\section*{Optimal read reference between unequal Gaussian levels}

A flash cell stores its level in its threshold voltage $V_t$. A read compares $V_t$ with a single reference voltage $V$ and returns level 1 if $V_t<V$ and level 2 otherwise. We adopt three premises: the two levels are equally likely, the comparison adds no noise, and the threshold voltages of level $i$ have the Gaussian density
\begin{equation}
p_i(V_t)=\frac{1}{s_i}\,\varphi\!\left(\frac{V_t-m_i}{s_i}\right),
\qquad
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},
\end{equation}
with means $m_1<m_2$ and standard deviations (widths) $s_1,s_2>0$. We write
\begin{equation}
d=m_2-m_1,\qquad L=\ln\frac{s_2}{s_1},\qquad
z_1=\frac{V-m_1}{s_1},\qquad z_2=\frac{m_2-V}{s_2}.
\end{equation}
With these signs, $z_1$ and $z_2$ are both positive when $V$ lies between the means. The upper tail of the standard Gaussian is $Q(z)=\int_z^\infty\varphi(t)\,dt=\tfrac12\operatorname{erfc}(z/\sqrt2)$.

\subsection*{Problem 1. The error probability and its stationary points}

Find the probability $P(V)$ that a cell is misread, and the condition for $P$ to be stationary.

\paragraph{Solution.}
A cell of level 1 is misread if its threshold lies above $V$, which has probability $Q(z_1)$. A cell of level 2 is misread if its threshold lies below $V$, which has probability $Q(z_2)$. Each level has weight $1/2$, so
\begin{equation}\label{eq:P}
P(V)=\tfrac12\left[Q(z_1)+Q(z_2)\right].
\end{equation}
Since $Q'=-\varphi$, $dz_1/dV=1/s_1$ and $dz_2/dV=-1/s_2$, the slope is
\begin{equation}
P'(V)=\tfrac12\left[p_2(V)-p_1(V)\right].
\end{equation}
The stationary points are therefore the crossings of the two densities. Their ratio is $p_1/p_2=e^{-g/2}$, where
\begin{equation}\label{eq:g}
g(V)=z_1^2-z_2^2-2L.
\end{equation}
Hence $P'=\tfrac12p_2\,(1-e^{-g/2})$ has the sign of $g$, and it vanishes where
\begin{equation}\label{eq:cond}
\frac{(V-m_1)^2}{s_1^2}-\frac{(V-m_2)^2}{s_2^2}=2\ln\frac{s_2}{s_1}.
\end{equation}
The logarithm comes from the prefactors $1/s_i$ of the densities.

\subsection*{Problem 2. Choosing the root}

Solve Eq.~\eqref{eq:cond} and identify the reference $V^*$ at which $P$ has its global minimum.

\paragraph{Solution.}
Put $x=V-m_1$ and multiply Eq.~\eqref{eq:g} by $s_1^2s_2^2$:
\begin{equation}\label{eq:quad}
s_1^2s_2^2\,g=(s_2^2-s_1^2)\,x^2+2ds_1^2\,x-s_1^2\,(d^2+2Ls_2^2).
\end{equation}
For equal widths, $L=0$ and $g$ is linear in $x$. It changes from negative to positive at $x=d/2$, so $V^*$ is the midpoint of the means.

For unequal widths the discriminant of the quadratic is $4s_1^2s_2^2R^2$, with
\begin{equation}\label{eq:R}
R=\sqrt{d^2+2L\,(s_2^2-s_1^2)}.
\end{equation}
The factors $L$ and $s_2^2-s_1^2$ have the same sign, so $R>d$ and there are two distinct real roots,
\begin{equation}\label{eq:roots}
V_\pm=m_1+\frac{-ds_1^2\pm s_1s_2R}{s_2^2-s_1^2}.
\end{equation}
Differentiating Eq.~\eqref{eq:quad} and inserting these roots gives
\begin{equation}
g'(V_\pm)=\pm\frac{2R}{s_1s_2}.
\end{equation}
Thus $P'$ changes from negative to positive at $V_+$, a local minimum, and from positive to negative at $V_-$, a local maximum.

For the global statement, note that $P\to1/2$ as $V\to\pm\infty$, because all cells are then assigned to the same level. If $s_1>s_2$, then $V_+<V_-$: with increasing $V$, the error probability falls from $1/2$ to its value at $V_+$, rises until $V_-$, and falls back to $1/2$. If $s_1<s_2$, then $V_-<V_+$: it rises from $1/2$ until $V_-$, falls until $V_+$, and rises back to $1/2$. In both cases $P(V_+)<1/2<P(V_-)$, and the global minimum is $V^*=V_+$.

\subsection*{Problem 3. When the optimum lies between the means}

Find the separation $d$ that is needed for $m_1<V^*<m_2$.

\paragraph{Solution.}
On the interval $m_1\le V\le m_2$, the slope $g'=2z_1/s_1+2z_2/s_2$ is positive. A zero of $g$ in this interval is therefore $V_+$, and $m_1<V^*<m_2$ is equivalent to $g(m_1)<0<g(m_2)$. The end values are
\begin{equation}
g(m_1)=-\frac{d^2}{s_2^2}-2L,\qquad g(m_2)=\frac{d^2}{s_1^2}-2L.
\end{equation}
For $s_1>s_2$ we have $L<0$, so $g(m_2)$ is positive, and $g(m_1)<0$ requires $d^2>2s_2^2\ln(s_1/s_2)$. For $s_1<s_2$, $g(m_1)$ is negative, and $g(m_2)>0$ requires $d^2>2s_1^2\ln(s_2/s_1)$. With $s_{\min}$ and $s_{\max}$ the smaller and the larger width, both cases read
\begin{equation}\label{eq:sep}
d>d_c=s_{\min}\sqrt{2\ln\frac{s_{\max}}{s_{\min}}}.
\end{equation}
We call levels that obey this inequality well separated. For such levels, the optimal reference is the unique solution of Eq.~\eqref{eq:cond} between the means.

\subsection*{Problem 4. Fewest errors versus equal errors}

Let $V_e$ be the reference at which the two kinds of error are equally frequent. Express $V^*$ as $V_e$ plus a shift. For $s_1>s_2$, show which level contributes more errors at the optimum.

\paragraph{Solution.}
Because $Q$ is strictly decreasing, $Q(z_1)=Q(z_2)$ means $z_1=z_2$. This gives
\begin{equation}\label{eq:Ve}
V_e=m_1+\frac{s_1d}{s_1+s_2},\qquad P(V_e)=Q\!\left(\frac{d}{s_1+s_2}\right).
\end{equation}
Subtracting $V_e$ from the root $V_+$ in Eq.~\eqref{eq:roots} leaves $s_1s_2(R-d)/(s_2^2-s_1^2)$. By Eq.~\eqref{eq:R}, $(R-d)(R+d)=2L(s_2^2-s_1^2)$, so
\begin{equation}\label{eq:opt}
V^*=\frac{s_2m_1+s_1m_2}{s_1+s_2}+\frac{2s_1s_2}{R+d}\,\ln\frac{s_2}{s_1}.
\end{equation}
The first term is $V_e$. This form also covers equal widths, for which it returns the midpoint. The shift has the sign of $L$, so $V^*$ is displaced from $V_e$ to the side of the wider level. Since $R\ge d$, its magnitude is at most $s_1s_2|L|/d$.

To compare the two kinds of error, introduce the Mills ratio
\begin{equation}
M(z)=\frac{Q(z)}{\varphi(z)}=\int_0^\infty e^{-zt-t^2/2}\,dt,
\end{equation}
where the integral follows by shifting the integration variable in $Q$ by $z$. The integrand decreases with $z$, and so does $M$. At the optimum the densities are equal, so $\varphi(z_1)/\varphi(z_2)=s_1/s_2$. For $s_1>s_2$ we have $V^*<V_e$, hence $z_1<z_2$, and
\begin{equation}\label{eq:ratio}
\frac{Q(z_1)}{Q(z_2)}=\frac{s_1}{s_2}\,\frac{M(z_1)}{M(z_2)}>\frac{s_1}{s_2}.
\end{equation}
At the optimum the wider level thus contributes more errors, by a factor that exceeds the ratio of the widths.

\subsection*{Problem 5. A read-disturbed erased level}

Consider a model block of a three-dimensional charge-trap NAND array. Level 1 is the erased state and level 2 is the lowest programmed state; $P$ refers to the cells in these two levels. Reading one word line puts a pass voltage on the other cells of each vertical string. We assume that this stress leaves level 2 unchanged and, after $N$ such reads, has moved the threshold of an erased cell to
\begin{equation}
V_t(N)=V_t(0)+k\,u,\qquad u=\ln\left(1+\frac{N}{N_0}\right),
\end{equation}
with a constant $N_0>0$. The initial threshold is Gaussian with mean $m_0$ and width $s_0$. The coefficient $k$ varies from cell to cell, independently of $V_t(0)$, as a Gaussian with mean $\kappa>0$ and width $\sigma$. Find $m_1$ and $s_1$, and show that $P$ grows with $N$ while the reference lies above $m_1$.

\paragraph{Solution.}
A sum of independent Gaussian variables is Gaussian, and their means and variances add:
\begin{equation}\label{eq:disturb}
m_1=m_0+\kappa u,\qquad s_1=\sqrt{s_0^2+\sigma^2u^2}.
\end{equation}
The results of Problems 1 to 4 therefore apply as long as $m_1<m_2$. At fixed $V$, the term $Q(z_2)$ does not depend on $u$, while $\partial z_1/\partial u=-(\kappa+z_1\,ds_1/du)/s_1$. Equation~\eqref{eq:P} then gives
\begin{equation}\label{eq:growth}
\frac{\partial P}{\partial u}=\frac12\,p_1(V)\left(\kappa+\frac{z_1\sigma^2u}{s_1}\right),
\end{equation}
which is positive for $V>m_1$. The first term comes from the drift of the mean and the second from the broadening. If the reference follows $V^*(u)$, the total derivative has the additional term $P'(V^*)\,dV^*/du$, which vanishes because $P'(V^*)=0$. Equation~\eqref{eq:growth} thus holds for the optimal reference as well. Since $u$ increases with $N$, so does $P$ in both cases.

\subsection*{Problem 6. Tracking the reference}

Take the assumed model parameters $m_0=-1.5$~V, $s_0=0.3$~V, $m_2=0.5$~V, $s_2=0.1$~V, $\kappa=0.15$~V, $\sigma=0.03$~V and $N_0=1000$. For up to $10^{6}$ reads, check that the levels stay well separated. Then compare the optimal reference with a fixed reference $V_0$, equal to the optimum at $N=0$.

\paragraph{Solution.}
The erased level is the wider one at $N=0$ and broadens further. With increasing $N$, the separation $d$ falls and $d_c$ rises, so it suffices to check Eq.~\eqref{eq:sep} at the largest $N$. There $d=0.964$~V exceeds $d_c=0.161$~V, and $V^*$ lies between the means over the whole range.

Equations~\eqref{eq:disturb}, \eqref{eq:opt} and \eqref{eq:P} give $V_0=-0.016$~V and the following values for the model.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & $m_1$ (V) & $s_1$ (V) & $V^*$ (V) & $P(V^*)$ & $P(V_0)$\\
\hline
$0$ & $-1.500$ & $0.300$ & $-0.016$ & $2.50 \times 10^{-7}$ & $2.50 \times 10^{-7}$\\
$10^{3}$ & $-1.396$ & $0.301$ & $0.010$ & $9.72 \times 10^{-7}$ & $1.18 \times 10^{-6}$\\
$10^{4}$ & $-1.140$ & $0.309$ & $0.078$ & $2.57 \times 10^{-5}$ & $6.73 \times 10^{-5}$\\
$10^{5}$ & $-0.808$ & $0.330$ & $0.167$ & $0.00101$ & $0.00415$\\
$10^{6}$ & $-0.464$ & $0.365$ & $0.247$ & $0.0157$ & $0.0550$\\
\hline
\end{tabular}
\end{center}

Take the row $N=10^{5}$ step by step. Here $u=4.615$, $d=1.308$~V, $L=-1.195$ and $R=1.395$~V. The equal-error reference is $V_e=0.196$~V and the shift in Eq.~\eqref{eq:opt} is $-0.029$~V, which gives $V^*=0.167$~V. The optimum has risen by $0.183$~V since $N=0$, less than the rise of $0.692$~V in the erased mean.

Relative to $P(V^*)$, the error probability in this row is larger by a factor of $1.18$ at $V_e$, $4.11$ at $V_0$, and $11.8$ at the midpoint of the present means. At the optimum, misread erased cells outnumber misread programmed cells by a factor of $3.67$, above $s_1/s_2=3.30$ as Eq.~\eqref{eq:ratio} requires.

The shift from $V_e$ to $V^*$ in Eq.~\eqref{eq:opt} can be seen in the plot of $P(V)$ and its two terms for $N=10^{5}$, where $m_1=-0.808$~V, $s_1=0.330$~V, $m_2=0.5$~V and $s_2=0.1$~V. The two terms cross at $V_e$, but there the tail of the narrow programmed level is the steeper one, so lowering the reference reduces the total until the slopes cancel at $V^*$. At the fixed reference $V_0$, nearly all errors come from the erased level.

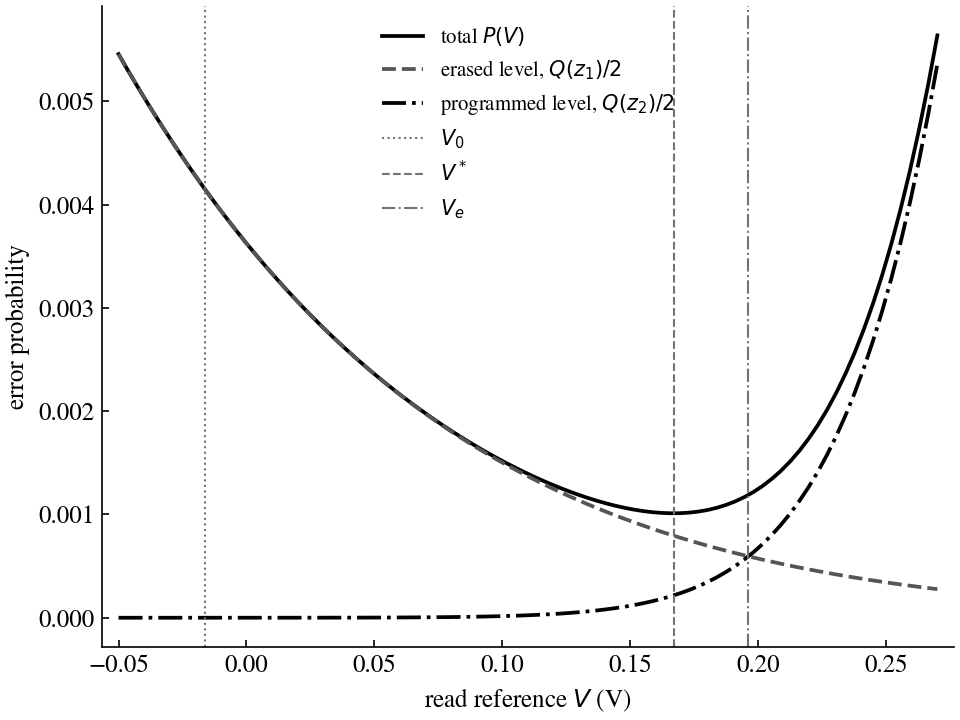

\subsection*{Problem 7. The number of reads the block tolerates}

Assume that the error-correcting code tolerates an error probability up to $P_{\max}=0.002$ for this pair of levels. How many disturbing reads does the model block tolerate with the fixed reference, and how many with the optimal one?

\paragraph{Solution.}
The table shows that $V_0$ is still above $m_1$ at the largest $N$, so it is above $m_1$ throughout the range. The same holds for $V^*$ by Problem 6. By Eq.~\eqref{eq:growth}, both error probabilities increase strictly with $N$. Both start below $P_{\max}$ and end above it, so each reaches the limit once.

Solving $P=P_{\max}$ numerically, with Eq.~\eqref{eq:disturb} inserted in Eq.~\eqref{eq:P}, gives $u=4.15$ for $V=V_0$ and $u=5.11$ for $V=V^*(u)$. Inverting the definition of $u$ gives $N=N_0(e^u-1)$, and therefore
\begin{equation}
N_{\mathrm{fixed}}=6.24 \times 10^{4},\qquad N_{\mathrm{optimal}}=1.64 \times 10^{5}.
\end{equation}
In this model, keeping the reference at the solution of Eq.~\eqref{eq:cond} between the means multiplies the number of tolerated reads by $2.6$.